# Appendix: The J-fraction from moments and bounds from its convergents

## A.1 Premises and conventions

Let $H$ be a bounded Hermitian operator and $|0\rangle$ a normalised state. By the spectral theorem the state defines a positive measure $d\rho(E)$ of unit mass, the local density of states. We assume that its support lies in a finite interval $[E_L,E_U]$ and contains infinitely many points. The derivation uses no other property of $\rho$, so it also holds for an average of such measures over several states.

For $z$ outside the interval, the diagonal Green's function $G\equiv G_{00}$ and the moments are

$$G(z)=\langle0|(z-H)^{-1}|0\rangle=\int\frac{d\rho(E)}{z-E},\qquad \mu_k=\langle0|H^k|0\rangle=\int E^k\,d\rho .$$

For $|z|>\max(|E_L|,|E_U|)$ the geometric series for $1/(z-E)$ converges uniformly on the support, and integration term by term gives

$$G(z)=\sum_{k=0}^{\infty}\frac{\mu_k}{z^{k+1}},\qquad \mu_0=1. \tag{A1}$$

The Hankel determinant $D_n$ is that of the $(n+1)\times(n+1)$ matrix of moments,

$$D_n=\det(\mu_{i+j})_{i,j=0}^{n},\qquad D_{-1}=1.$$

We write $D'_n$ for the same determinant with the last column $\mu_{i+n}$ replaced by $\mu_{i+n+1}$, and set $D'_{-1}=0$.

For real polynomials define $\langle f,g\rangle=\int fg\,d\rho$. A nonzero polynomial $f=\sum_i f_iE^i$ has finitely many zeros and cannot vanish on the whole support. Hence $\langle f,f\rangle=\sum_{ij}f_i\mu_{i+j}f_j>0$. Every Hankel matrix is therefore positive definite, and $D_n>0$.

## A.2 Recurrence coefficients from the moments

Set $P_0=1$ and, for $n\ge1$,

$$P_n(E)=\frac{1}{D_{n-1}}\begin{vmatrix}\mu_0&\mu_1&\cdots&\mu_n\\ \vdots&\vdots&&\vdots\\ \mu_{n-1}&\mu_n&\cdots&\mu_{2n-1}\\ 1&E&\cdots&E^n\end{vmatrix}. \tag{A2}$$

Expansion along the last row gives the two leading terms,

$$P_n(E)=E^n-\frac{D'_{n-1}}{D_{n-1}}E^{n-1}+\cdots. \tag{A3}$$

Multiply (A2) by $E^k$ and integrate. The last row becomes $(\mu_k,\dots,\mu_{k+n})$. For $k<n$ it repeats an earlier row, and the determinant vanishes; for $k=n$ the determinant is $D_n$. Thus $P_n$ is orthogonal to every polynomial of lower degree, and since it is monic,

$$h_n\equiv\langle P_n,P_n\rangle=\langle P_n,E^n\rangle=\frac{D_n}{D_{n-1}}.$$

Now expand the monic polynomial $EP_n$ in $P_0,\dots,P_{n+1}$. The coefficient of $P_k$ is $\langle EP_n,P_k\rangle/h_k=\langle P_n,EP_k\rangle/h_k$. It vanishes for $k<n-1$ and equals $h_n/h_{n-1}$ for $k=n-1$. Three terms remain, which gives the difference equation

$$P_{n+1}=(E-a_n)P_n-b_n^2P_{n-1},\qquad P_{-1}=0, \tag{A4}$$

with $b_n^2=h_n/h_{n-1}$ for $n\ge1$. Comparing the coefficients of $E^n$ in (A4) by means of (A3) fixes $a_n$. The results are

$$\boxed{\,b_n^2=\frac{D_nD_{n-2}}{D_{n-1}^2},\qquad a_n=\frac{D'_n}{D_n}-\frac{D'_{n-1}}{D_{n-1}}\,} \tag{A5}$$

We take $b_n>0$. Since $h_0=1$, we also have $h_n=b_1^2b_2^2\cdots b_n^2$. The coefficient $b_n$ is fixed by the moments up to $\mu_{2n}$, and $a_n$ by those up to $\mu_{2n+1}$.

To locate the zeros of $P_n$, let $y_1,\dots,y_m$ be the points of the open interval $(E_L,E_U)$ at which it changes sign. The product $P_n\prod_j(E-y_j)$ keeps one sign on the interval, so its integral is nonzero. For $m<n$ this would contradict orthogonality. Hence $P_n$ has $n$ simple real zeros $E_1,\dots,E_n$, all strictly between $E_L$ and $E_U$.

## A.3 The convergents and their remainder

Define a second family of polynomials by

$$Q_n(z)=\int\frac{P_n(z)-P_n(E)}{z-E}\,d\rho(E). \tag{A6}$$

Then $Q_0=0$, $Q_1=1$, and $Q_n$ has degree $n-1$. Insert (A4) into the definition of $Q_{n+1}$ and use

$$zP_n(z)-EP_n(E)=z\,[P_n(z)-P_n(E)]+(z-E)P_n(E).$$

The last term contributes $\int P_n\,d\rho$, which is zero for $n\ge1$. So $Q_n$ obeys the recurrence (A4) for $n\ge1$.

Let $J_n$ be the symmetric tridiagonal matrix with diagonal $a_0,\dots,a_{n-1}$ and off-diagonal $b_1,\dots,b_{n-1}$. Let $\Delta_k$ be the determinant of $z-J_n$ with its first $k$ rows and columns removed, with $\Delta_n=1$ and $\Delta_{n+1}=0$. Expansion along the last row shows that $\Delta_0$ and $\Delta_1$, as functions of $n$, obey (A4) with the starting values of $P_n$ and $Q_n$. Hence $\Delta_0=P_n$ and $\Delta_1=Q_n$. Expansion along the first row gives

$$\Delta_k=(z-a_k)\Delta_{k+1}-b_{k+1}^2\Delta_{k+2}.$$

Dividing by $\Delta_{k+1}$ expresses the ratio $\Delta_k/\Delta_{k+1}$ through the next ratio. Repeating the step from $k=0$ gives the $n$-level convergent

$$G_n(z)\equiv\frac{Q_n(z)}{P_n(z)}=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cdots-\cfrac{b_{n-1}^2}{z-a_{n-1}}}}. \tag{A7}$$

By Cramer's rule this is the element $[(z-J_n)^{-1}]_{00}$, the Green's function at the end of a chain of $n$ sites.

To find its error, split the integral in (A6):

$$P_n(z)G(z)-Q_n(z)=\int\frac{P_n(E)}{z-E}\,d\rho .$$

The quotient $[P_n(z)-P_n(E)]/(z-E)$ is a polynomial of degree $n-1$ in $E$, and is therefore orthogonal to $P_n$. This means that

$$P_n(z)\int\frac{P_n(E)}{z-E}\,d\rho=\int\frac{P_n(E)^2}{z-E}\,d\rho .$$

The two relations combine to

$$G(z)-G_n(z)=\frac{1}{P_n(z)^2}\int\frac{P_n(E)^2}{z-E}\,d\rho=\frac{h_n}{z^{2n+1}}+O(z^{-2n-2}), \tag{A8}$$

where the last form holds for $z\to\infty$. Comparison with (A1) shows that **the $n$-level convergent reproduces $\mu_0,\dots,\mu_{2n-1}$**. Its moment of order $2n$ falls short of $\mu_{2n}$ by $h_n$.

## A.4 Gauss quadrature and convergence

The poles of $G_n$ are simple, and its numerator has lower degree than its denominator. Its partial fractions are therefore

$$G_n(z)=\sum_{j=1}^n\frac{w_j}{z-E_j},\qquad w_j=\frac{Q_n(E_j)}{P_n'(E_j)}. \tag{A9}$$

The coefficient of $z^{-k-1}$ is $\sum_jw_jE_j^k$, which by (A8) equals $\mu_k$ for $k\le2n-1$. By linearity,

$$\int f\,d\rho=\sum_{j=1}^nw_jf(E_j)\qquad\text{for every polynomial with }\deg f\le2n-1. \tag{A10}$$

This is the defining property of the $n$-point Gauss quadrature for $\rho$. No rule with $n$ real nodes reaches degree $2n$: it assigns zero to the square of the polynomial that vanishes at its nodes, whereas the integral of that square is positive.

Let $\ell_j$ be the polynomial of degree $n-1$ that equals 1 at $E_j$ and 0 at the other nodes. Taking $f=\ell_j^2$ in (A10) gives $w_j=\int\ell_j^2\,d\rho>0$, and taking $f=1$ gives $\sum_jw_j=1$.

These two facts imply convergence. Fix $z$ outside $[E_L,E_U]$ and choose $\varepsilon>0$. The function $1/(z-E)$ is continuous on the interval, so by the Weierstrass approximation theorem some polynomial $f$ differs from it by less than $\varepsilon$ there. Replacing $1/(z-E)$ by $f$ changes both the integral $G$ and the sum $G_n$ by less than $\varepsilon$, because both have positive weights of unit total. Once $2n-1\ge\deg f$, the two replaced expressions agree by (A10), so $|G-G_n|<2\varepsilon$. Hence the Jacobi fraction, or J-fraction,

$$\boxed{\,G(z)=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cfrac{b_2^2}{z-a_2-\cdots}}}\,} \tag{A11}$$

with the coefficients (A5), converges to $G$ at every $z$ outside $[E_L,E_U]$.

## A.5 The S-fraction and two-sided bounds

Take $z$ real and below the interval, and put $s=E_L-z>0$. Then

$$F(s)\equiv-G(E_L-s)=\int\frac{d\rho(E)}{s+(E-E_L)}$$

is a Stieltjes function, that is, the integral of $1/(s+x)$ over a positive measure on $x\ge0$. Define

$$c_0=0,\qquad c_{2n+1}=-\frac{P_{n+1}(E_L)}{P_n(E_L)},\qquad c_{2n+2}=\frac{b_{n+1}^2}{c_{2n+1}}\qquad(n\ge0).$$

All zeros of the monic polynomial $P_n$ lie above $E_L$, so $P_n(E_L)$ has the sign $(-1)^n$. Consequently $c_m>0$ for every $m\ge1$. Evaluating (A4) at $E_L$ and dividing by $P_n(E_L)$ gives the first of the relations

$$a_n-E_L=c_{2n}+c_{2n+1},\qquad b_{n+1}^2=c_{2n+1}c_{2n+2}. \tag{A12}$$

They yield $c_1,c_2,\dots$ in turn, and $c_m$ is fixed by $E_L$ and the moments up to $\mu_m$.

The Stieltjes fraction, or S-fraction, is

$$\cfrac{1}{s+\cfrac{c_1}{1+\cfrac{c_2}{s+\cfrac{c_3}{1+\cdots}}}}.$$

Its convergent $F_m$ is obtained by setting $c_m=0$. Thus $F_1=1/s$ and $F_2=1/(s+c_1)$, and $F_m$ uses the moments up to $\mu_{m-1}$. In terms of the successive denominators $\tau_k$, a convergent equals $1/\tau_0$, with

$$\tau_{2k}=s+\frac{c_{2k+1}}{\tau_{2k+1}},\qquad \tau_{2k+1}=1+\frac{c_{2k+2}}{\tau_{2k+2}}. \tag{A13}$$

**Relation to the J-fraction.** Eliminating the odd denominator from (A13) gives

$$\tau_{2k}=s+c_{2k+1}-\frac{c_{2k+1}c_{2k+2}}{\tau_{2k+2}+c_{2k+2}}.$$

With $u_k=\tau_{2k}+c_{2k}$ and (A12), this becomes

$$u_k=a_k-z-\frac{b_{k+1}^2}{u_{k+1}},\qquad u_0=\tau_0.$$

For $c_{2n}=0$ the recursion ends at $u_{n-1}=a_{n-1}-z$. The quantities $-u_k$ are then the successive denominators of (A7), so

$$F_{2n}(s)=-G_n(E_L-s). \tag{A14}$$

At fixed $z$ the even convergents are thus the Gauss sums and do not depend on $E_L$. Setting $c_{2n+1}=0$ instead gives $-G_{n+1}$ with $a_n$ replaced by $E_L+c_{2n}$. By (A4) this replacement makes $P_{n+1}(E_L)$ vanish, so an odd convergent has one node fixed at $E_L$.

**Ordering.** A convergent of order $m$ or higher depends on $\tau_{m-1}$ through $m$ maps: the $m-1$ steps of (A13) down to $\tau_0$, and the final reciprocal. Since $s$ and the coefficients are positive, each map is strictly decreasing and keeps its argument positive. The composition is increasing for even $m$ and decreasing for odd $m$. In $F_m$ the denominator $\tau_{m-1}$ equals $s$ or 1, while in any later convergent it is larger by a positive term. Therefore

$$(-1)^m\,(F_{m'}-F_m)>0\qquad\text{for all }m'>m.$$

Each even convergent lies below all later ones, and each odd convergent lies above all later ones. By (A14) and (A11), the even convergents tend to $F$. It follows that

$$\boxed{\,F_2<F_4<F_6<\cdots<F(s)<\cdots<F_5<F_3<F_1\qquad(s>0)\,} \tag{A15}$$

Each further moment tightens one side of the bracket. The premises are those of Section A.1, a known lower bound $E_L$ on the spectrum, and real $z<E_L$. For real $z>E_U$ the same argument applies to $-H$.

## A.6 Illustration: a d band on the bcc and fcc lattices

**Model.** We represent the d band of a contact metal such as tungsten by a tight-binding model, placed on the bcc and fcc lattices at equal volume per atom. All parameters are assumed, and the results are those of the model. Each site carries five real orthonormal d orbitals of zero on-site energy. The hopping matrix along a lattice vector $\mathbf R$ is

$$t(\mathbf R)=t_0\,(d/R)^p\,(v_0\Pi_0+v_1\Pi_1+v_2\Pi_2),$$

where $d$ is the fcc nearest-neighbour distance. The matrices $\Pi_0,\Pi_1,\Pi_2$ project on the $\sigma$, $\pi$ and $\delta$ orbitals of the bond. With the angular momentum $\mathbf L$ in units of $\hbar$, the matrix $M=(\mathbf L\cdot\mathbf R/R)^2$ has the eigenvalues 0, 1 and 4 on these orbitals, so

$$\Pi_0=\tfrac14(M-1)(M-4),\qquad \Pi_1=\tfrac13M(4-M),\qquad \Pi_2=\tfrac1{12}M(M-1).$$

We assume $t_0$ = 0.2 eV, $p$ = 5, $v_0$ = −6, $v_1$ = 4 and $v_2$ = −1. Hopping is assumed to reach the 12 nearest neighbours in fcc. In bcc it reaches the 8 nearest and 6 second neighbours, which lie at 0.9721 $d$ and 1.122 $d$. The measure $\rho$ is the average over the five orbitals of one site.

**Check of the premises.** Let $|t|$ be the matrix $t$ with its eigenvalues replaced by their moduli, and let $\psi_i$ be the five amplitudes on site $i$. In the eigenbasis of $t$, the inequality $2|xy|\le|x|^2+|y|^2$ gives for each bond

$$\left|2\,\mathrm{Re}\,\psi_i^\dagger t\,\psi_j\right|\le\psi_i^\dagger|t|\psi_i+\psi_j^\dagger|t|\psi_j.$$

Summing over bonds confines the spectrum to $[-\Lambda,\Lambda]$, where $\Lambda$ is the largest eigenvalue of $\sum_{\mathbf R}|t(\mathbf R)|$. This is 8.16 eV for bcc and 7.80 eV for fcc, so $E_L$ = −8.4 eV serves for both.

The eigenvalues of the Bloch matrix $H(\mathbf k)=\sum_{\mathbf R}t(\mathbf R)e^{i\mathbf k\cdot\mathbf R}$ are continuous in $\mathbf k$. They are not all constant, because $\mathrm{tr}\,H(\mathbf k)^2$ has the positive Fourier coefficient $\mathrm{tr}\,t(\mathbf R)^2$ at twice a longest hop $\mathbf R$. The support therefore contains an interval, and so infinitely many points.

**Moments and coefficients.** The block of $H^2$ between sites separated by $\mathbf R$ is $K(\mathbf R)=\sum_{\mathbf R'}t(\mathbf R')\,t(\mathbf R-\mathbf R')$. Both $t$ and $K$ are even in $\mathbf R$. The zero on-site energy gives $\mu_1=0$, and closing the paths of two, three and four hops gives

$$\mu_2=\tfrac15\,\mathrm{tr}\,K(\mathbf 0),\qquad \mu_3=\tfrac15\sum_{\mathbf R}\mathrm{tr}\,[K(\mathbf R)t(\mathbf R)],\qquad \mu_4=\tfrac15\sum_{\mathbf R}\mathrm{tr}\,K(\mathbf R)^2.$$

The determinants are $D_0=1$, $D_1=\mu_2$, $D_2=\mu_2\mu_4-\mu_3^2-\mu_2^3$, $D'_0=0$ and $D'_1=\mu_3$. Equation (A5) then gives

$$a_0=0,\qquad b_1^2=\mu_2,\qquad a_1=\frac{\mu_3}{\mu_2},\qquad b_2^2=\frac{\mu_4}{\mu_2}-\frac{\mu_3^2}{\mu_2^2}-\mu_2.$$

From $P_2=E(E-a_1)-b_1^2$, $Q_2=E-a_1$ and (A9), the two-point Gauss rule has

$$E_\pm=\frac{a_1}{2}\pm\sqrt{\frac{a_1^2}{4}+b_1^2},\qquad w_-=1-w_+=\frac{E_+}{E_+-E_-}.$$

The S-fraction coefficients follow from (A12), starting with $c_1=-E_L$.

| Quantity | bcc | fcc |
|---|---|---|
| $\mu_2=b_1^2$ (eV²) | 7.005 | 6.720 |
| $\mu_3$ (eV³) | −4.307 | −4.178 |
| $\mu_4$ (eV⁴) | 82.56 | 82.50 |
| $a_1$ (eV) | −0.615 | −0.622 |
| $b_2^2$ (eV²) | 4.403 | 5.171 |
| $E_-$ (eV) | −2.97 | −2.92 |
| $E_+$ (eV) | 2.36 | 2.30 |
| $w_-$ | 0.442 | 0.440 |
| $c_2$ (eV) | 0.8339 | 0.8000 |
| $c_3$ (eV) | 6.951 | 6.978 |
| $c_4$ (eV) | 0.6334 | 0.7410 |

Since $h_2=b_1^2b_2^2$, the dimensionless ratio

$$\frac{b_2^2}{b_1^2}=\frac{1}{\mu_2^2}\int(E-E_-)^2(E-E_+)^2\,d\rho$$

measures the spread of the spectrum about the two nodes, independently of $t_0$. It is 0.629 for bcc and 0.769 for fcc. By this measure the bcc band of the model is the closer to a pair of sharp levels.

**Bounds.** The moments up to $\mu_4$ give the convergents up to $F_5$. They are listed in eV⁻¹, in the order of (A15), and $-G(z)$ lies between $F_4$ and $F_5$.

| $z$ (eV) | Lattice | $F_2$ | $F_4$ | $F_5$ | $F_3$ |
|---|---|---|---|---|---|
| −10 | bcc | 0.10000 | 0.10807 | 0.11043 | 0.14041 |
| −10 | fcc | 0.10000 | 0.10772 | 0.11034 | 0.13889 |
| −20 | bcc | 0.050000 | 0.050920 | 0.050938 | 0.051449 |
| −20 | fcc | 0.050000 | 0.050882 | 0.050902 | 0.051393 |

At $z$ = −10 eV the two brackets overlap and leave the order of the two Green's functions open. At $z$ = −20 eV the bcc lower bound exceeds the fcc upper bound. There the moments up to $\mu_4$ prove that $F_{\rm bcc}-F_{\rm fcc}$ is positive and lies between 1.8 × 10⁻⁵ and 5.5 × 10⁻⁵ eV⁻¹.

Applying (A15) to both lattices confines $F_{\rm bcc}-F_{\rm fcc}$ between $F_4^{\rm bcc}-F_5^{\rm fcc}$ and $F_5^{\rm bcc}-F_4^{\rm fcc}$, which are plotted against $z$ for $t_0$ = 0.2 eV and $E_L$ = −8.4 eV. The two bounds draw together as $z$ moves away from the band, and the lower one crosses zero at $z$ = −16.0 eV. To the left of this point both are positive and prove $F_{\rm bcc}>F_{\rm fcc}$; to the right they leave the sign open.

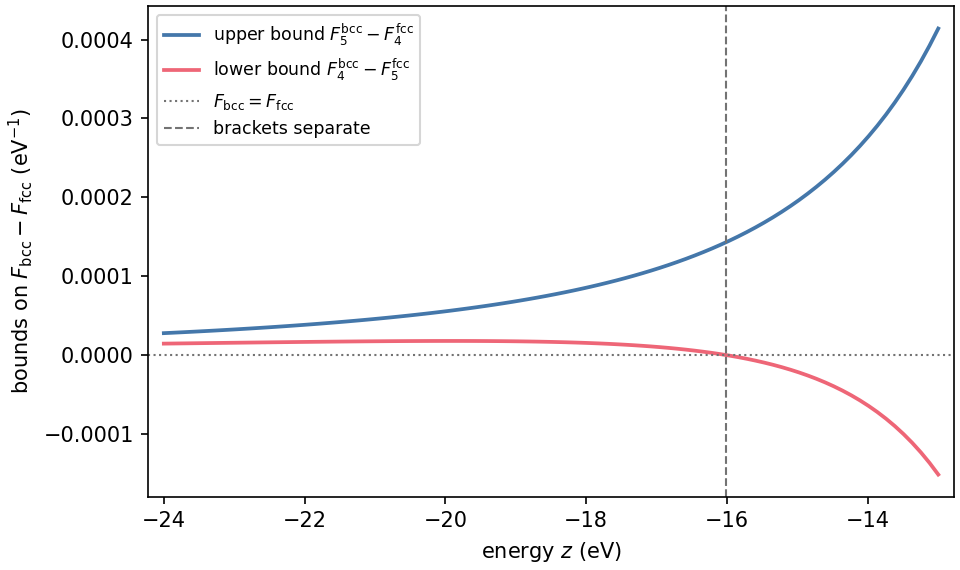

